# Thomas–Fermi profile of a strong surface accumulation layer

**1. What is assumed.** A semiconductor fills the half-space $z>0$ and is uniform parallel to its surface. Units are SI, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute static permittivity. The results hold under six premises.

- **P1, band.** The electrons occupy one isotropic parabolic conduction band with effective mass $m^*$, one valley and two spin states.
- **P2, equilibrium.** The temperature is zero, and the Fermi level $E_F$ is the same at every depth.
- **P3, local counting.** The electron density at each depth is that of a uniform gas with the local band edge. This is the Thomas–Fermi premise: no condition is placed on wave functions at $z=0$, and the motion along $z$ is not quantised into subbands.
- **P4, mean field.** The electrons interact through the mean electrostatic potential $\phi(z)$ in a medium of constant $\varepsilon$. Exchange and correlation are omitted.
- **P5, empty bulk.** Conduction electrons make up the whole space charge for $z>0$, and far from the surface the band edge tends to the Fermi level.
- **P6, surface.** A fixed positive sheet of charge at $z=0$ bends the band downward by the energy $E_s>0$. There is no field for $z<0$.

**2. Why band bending can stand in for a Fermi energy.** Choose $\phi(\infty)=0$. An electron has potential energy $-e\phi$, so the conduction band edge lies at $E_c(z)=E_c(\infty)-e\phi(z)$. Downward bending means positive $\phi$, and $E_s=e\phi(0)$. Define the local Fermi energy as the height of the Fermi level above the local band edge:

$$U(z)=E_F-E_c(z)=\left[E_F-E_c(\infty)\right]+e\phi(z).$$

The Fermi level is flat by P2, and $U$ varies because the band edge does. The bracket vanishes by the second half of P5, which gives $U=e\phi$ and the boundary conditions

$$U(0)=E_s,\qquad U(\infty)=0. \tag{1}$$

Comment 12 obtains that half of P5 as the limit of an n-type bulk whose donor density tends to zero.

**3. Where the power 3/2 comes from.** A state of wave vector $\mathbf k$ at depth $z$ has energy $E_c(z)+\hbar^2k^2/2m^*$. It is filled if this energy lies below $E_F$, that is, if $k$ is smaller than

$$k_F(z)=\frac{\sqrt{2m^*U(z)}}{\hbar}.$$

A uniform gas has $1/(2\pi)^3$ orbital states per unit volume of real space and of wave-vector space. With two spin states, the filled sphere holds

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}k_F^3=\frac{k_F^3}{3\pi^2}=\frac{(2m^*)^{3/2}}{3\pi^2\hbar^3}\,U^{3/2}. \tag{2}$$

P3 is what permits this count at each depth separately. Where $U\le 0$, no state is filled and $n=0$.

**4. Two minus signs cancel in Poisson's equation.** The charge density is $\rho=-en$, and Poisson's equation reads $\phi''=-\rho/\varepsilon$, with primes denoting derivatives in $z$. Multiplying by $e$ gives

$$U''=\frac{e^2}{\varepsilon}\,n. \tag{3}$$

Inserting (2) closes the problem:

$$U''=A\,U^{3/2},\qquad A=\frac{e^2(2m^*)^{3/2}}{3\pi^2\varepsilon\hbar^3}. \tag{4}$$

The mass and the permittivity enter the equation for $U$ through the single positive constant $A$.

**5. The vanishing of the bulk field need not be assumed.** Since $n\ge0$, equation (3) makes the slope $U'$ a non-decreasing function of depth. If the slope were positive anywhere, it would stay positive and $U$ would grow without bound, against (1). Hence $U'\le0$ throughout.

A non-decreasing function that is bounded above has a limit. A negative limit of $U'$ would drive $U$ to $-\infty$, again against (1). Therefore

$$U'(\infty)=0.$$

It also follows that $U$ descends to zero from above and is nowhere negative, so (4) applies on the whole half-line.

**6. The first integral, its constant and its sign.** Equation (4) does not contain $z$ explicitly. Multiplying it by $U'$ turns both sides into derivatives:

$$\frac{d}{dz}\left(\frac12U'^2\right)=\frac{d}{dz}\left(\frac25A\,U^{5/2}\right).$$

The two brackets differ by a constant. Both vanish at infinity, by (1) and comment 5, so the constant is zero. Comment 5 also selects the negative square root:

$$U'=-\sqrt{\frac{4A}{5}}\;U^{5/4}. \tag{5}$$

**7. The sheet density comes before the profile.** The number of electrons per unit area is $N_s=\int_0^\infty n\,dz$. Integrating (3) over depth gives

$$N_s=\frac{\varepsilon}{e^2}\left[U'(\infty)-U'(0)\right]=\frac{\varepsilon}{e^2}\sqrt{\frac{4A}{5}}\;E_s^{5/4},$$

where (5) has been evaluated at the surface. Squaring and inserting $A$ from (4),

$$N_s^2=\frac{\varepsilon^2}{e^4}\cdot\frac45\cdot\frac{e^2(2m^*)^{3/2}}{3\pi^2\varepsilon\hbar^3}\,E_s^{5/2},$$

and so

$$\boxed{N_s=\sqrt{\frac{4\,\varepsilon\,(2m^*)^{3/2}E_s^{5/2}}{15\,\pi^2\hbar^3e^2}}} \tag{6}$$

The 15 is the product of the 3 in the state count and the 5 in the first integral.

The electric field is $-\phi'=-U'/e$. Just inside the surface it points into the solid and has the magnitude $F_s=eN_s/\varepsilon$. By Gauss's law and P6, the positive sheet carries the charge $\varepsilon F_s=eN_s$ per unit area. The sheet and the electron layer together are thus neutral.

**8. The second integration, and why the layer has no edge.** As long as $U>0$, equation (5) can be rewritten as

$$\frac{d}{dz}U^{-1/4}=-\frac14U^{-5/4}U'=\frac14\sqrt{\frac{4A}{5}}=\sqrt{\frac{A}{20}}.$$

The quantity $U^{-1/4}$ therefore grows linearly with depth. Starting from $U(0)=E_s$,

$$U^{-1/4}=E_s^{-1/4}\left(1+\frac{z}{z_0}\right),$$

with

$$z_0=\sqrt{\frac{20}{A\,E_s^{1/2}}}=\sqrt{\frac{60\,\pi^2\varepsilon\hbar^3}{e^2(2m^*)^{3/2}E_s^{1/2}}}. \tag{7}$$

A linear function is finite at every finite depth, so $U$ does not reach zero there, and the solution extends over the whole half-line. Raising it to the power $-4$ and using (2) gives

$$\boxed{U(z)=E_s\left(\frac{z_0}{z+z_0}\right)^4,\qquad n(z)=n_0\left(\frac{z_0}{z+z_0}\right)^6} \tag{8}$$

Here $n_0=k_s^3/3\pi^2$ is the density at the surface, and $k_s=\sqrt{2m^*E_s}/\hbar$ is the Fermi wave number there. The pole at $z=-z_0$ lies outside the solid.

Each step was forced by (1) and (4), so there is no second solution. Conversely, differentiating (8) twice gives $U''=20E_sz_0^4/(z+z_0)^6$, which equals $AU^{3/2}$ by (7). At $z=0$, comparison with (3) yields the useful form

$$z_0^2=\frac{20\,\varepsilon E_s}{e^2n_0}. \tag{9}$$

**9. Why the decay is a power law.** A small static disturbance $\delta U$ of the profile obeys the linearised form of (4), $\delta U''=\delta U/\lambda^2$. This defines the local Thomas–Fermi screening length $\lambda$. With (7) and (8),

$$\frac{1}{\lambda^2}=\frac32A\,U^{1/2}=\frac{30}{(z+z_0)^2}.$$

A constant screening length would give an exponential decay. Here the gas thins out with depth, and its screening length grows in proportion to $z+z_0$. The length $z_0$ is $\sqrt{30}$ times the screening length at the surface.

Introduce the effective Bohr radius $a^*=4\pi\varepsilon\hbar^2/(m^*e^2)$. Substituting $E_s=\hbar^2k_s^2/2m^*$ and $n_0=k_s^3/3\pi^2$ in (9) gives

$$z_0^2=\frac{15\pi a^*}{2k_s},\qquad n(z)=\frac{1}{3\pi^2}\left(\frac{15\pi a^*}{2}\right)^3\frac{1}{(z+z_0)^6}. \tag{10}$$

The band bending has dropped out of the prefactor. Changing $E_s$ slides one fixed curve along the $z$ axis. A larger bending shortens $z_0$ as $E_s^{-1/4}$ and raises $n_0$ as $E_s^{3/2}$, and the product of the two factors is the $E_s^{5/4}$ of (6).

**10. The length $z_0$ is not the mean depth.** Integrating (8) directly, and then using (9), gives

$$N_s=\frac{n_0z_0}{5}=\frac{4\,\varepsilon E_s}{e^2z_0}. \tag{11}$$

Inserting (7) recovers (6) by a second route. The same integral, stopped at depth $z$, gives the fraction of the electrons that lie between the surface and that depth:

$$f(z)=1-\left(1+\frac{z}{z_0}\right)^{-5}. \tag{12}$$

Half of them lie within $(2^{1/5}-1)z_0$ of the surface, and nine tenths within $(10^{1/5}-1)z_0$. With $x=z/z_0$ and the decomposition $x=(1+x)-1$, the mean depth is

$$\bar z=5z_0\int_0^\infty\frac{x\,dx}{(1+x)^6}=5z_0\left(\frac14-\frac15\right)=\frac{z_0}{4}. \tag{13}$$

Equation (11) now reads $E_s/e=eN_s\bar z/\varepsilon$, the voltage across two opposite sheets of charge a distance $\bar z$ apart.

The differential capacitance per unit area involves a different length. Since $N_s\propto E_s^{5/4}$,

$$C=\frac{d(eN_s)}{d(E_s/e)}=\frac54\,\frac{e^2N_s}{E_s}=\frac{\varepsilon}{z_0/5}. \tag{14}$$

The length $z_0/5$ is shorter than $\bar z$ because the layer contracts as it fills.

**11. The energy balances.** Averaging $\hbar^2k^2/2m^*$ over the filled sphere gives $3U/5$ per electron. By (8) and (11), the kinetic energy per unit area is

$$W_{\rm kin}=\frac35\int_0^\infty nU\,dz=\frac35\,\frac{n_0E_sz_0}{9}=\frac13N_sE_s.$$

The field energy per unit area is

$$W_{\rm field}=\frac{\varepsilon}{2e^2}\int_0^\infty U'^2\,dz=\frac{8\,\varepsilon E_s^2}{9\,e^2z_0}=\frac29N_sE_s.$$

Their sum is $\tfrac59N_sE_s$. Now build the layer in small neutral steps, measuring electron energies from the bulk band edge. Adding the charge $e\,dN_s$ to the positive sheet, at potential $E_s/e$, costs $E_s\,dN_s$. The compensating electrons enter at the Fermi level, which is the zero of energy. Because $E_s\propto N_s^{4/5}$, the total work is $\int E_s\,dN_s=\tfrac59N_sE_s$, equal to the stored energy.

**12. How small the bulk density has to be.** Replace P5 by a uniform density $n_b$ of fully ionised donors, and keep the other premises. Bulk neutrality and (2) place the Fermi level above the bulk band edge by

$$\mu=\frac{\hbar^2(3\pi^2n_b)^{2/3}}{2m^*}.$$

By comment 2, $U$ now runs from $E_s+\mu$ at the surface to $\mu$ in the bulk. The donors add their positive charge to Poisson's equation, which becomes $U''=A(U^{3/2}-\mu^{3/2})$. Multiplying by $U'$ and integrating from the field-free bulk gives

$$\frac12U'^2=A\left[\frac25\left(U^{5/2}-\mu^{5/2}\right)-\mu^{3/2}(U-\mu)\right].$$

The excess sheet density $N_{\rm ex}=\int_0^\infty(n-n_b)\,dz$ equals $-\varepsilon U'(0)/e^2$, by the argument of comment 7. Dividing by (6) at the same band bending,

$$\frac{N_{\rm ex}}{N_s}=\sqrt{(1+r)^{5/2}-r^{5/2}-\frac52r^{3/2}},\qquad r=\frac{\mu}{E_s}=\left(\frac{n_b}{n_0}\right)^{2/3}. \tag{15}$$

Here $n_0$ keeps its definition from comment 8. For small $r$ the ratio is $1+\tfrac54r+O(r^{3/2})$. Thus P5 and equation (6) are recovered as $n_b\to0$, and strong accumulation means $\mu\ll E_s$. The leading correction goes as the two-thirds power of the density ratio $n_b/n_0$.

**13. Numbers for a model of an In₂O₃ surface.** Take a band bending of $E_s$ = 0.4 eV. Represent the oxide by a model that obeys P1–P6, with an assumed effective mass of 0.2 electron masses and an assumed relative permittivity of 9. The values below belong to this model and are not measured properties of In₂O₃.

| Quantity | Source | Value |
|---|---|---|
| Fermi wave number at the surface, $k_s$ | comment 8 | 1.45 nm⁻¹ |
| Density at the surface, $n_0$ | (2) | 1.03 × 10²⁰ cm⁻³ |
| Effective Bohr radius, $a^*$ | comment 9 | 2.38 nm |
| Profile length, $z_0$ | (7) | 6.22 nm |
| Screening length at the surface | comment 9 | 1.14 nm |
| Mean depth, $\bar z$ | (13) | 1.56 nm |
| Capacitance length, $\varepsilon/C$ | (14) | 1.24 nm |
| Surface field, $F_s$ | comment 7 | 0.257 V/nm |
| Sheet density, $N_s$ | (6) | 1.28 × 10¹³ cm⁻² |

An assumed donor density of 10¹⁷ cm⁻³, which is 0.097 % of $n_0$, would give $\mu$ = 3.93 meV. By (15) it would raise the excess sheet density above $N_s$ by 1.1 %, more than ten times the density ratio.

With the bulk empty, the model layer holds 1.28 × 10¹³ electrons per cm². By (12), half of them lie within 0.925 nm of the surface and nine tenths within 3.64 nm.

The plot below shows the profiles $U/E_s$ and $n/n_0$ of (8) and the enclosed fraction $f$ of (12) for this model, with $E_s$ = 0.4 eV and the bulk empty. The density falls faster than the local Fermi energy, and both trail off without an edge. Most of the layer lies much closer to the surface than $z_0$ = 6.22 nm: the mean depth is only 1.56 nm, and 97 % of the electrons lie between the surface and $z_0$.

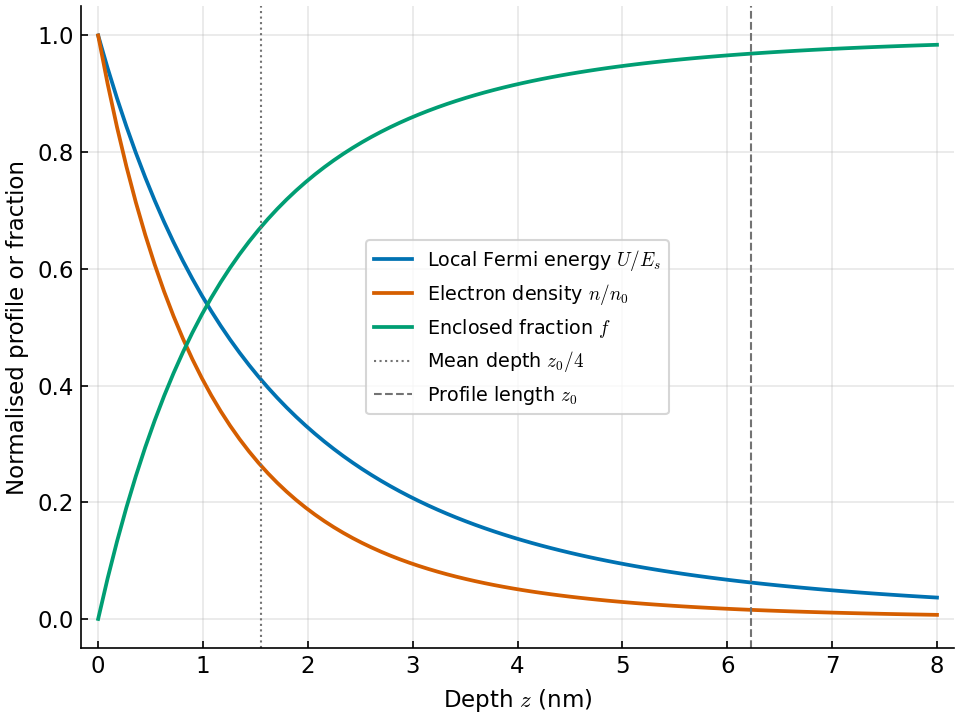

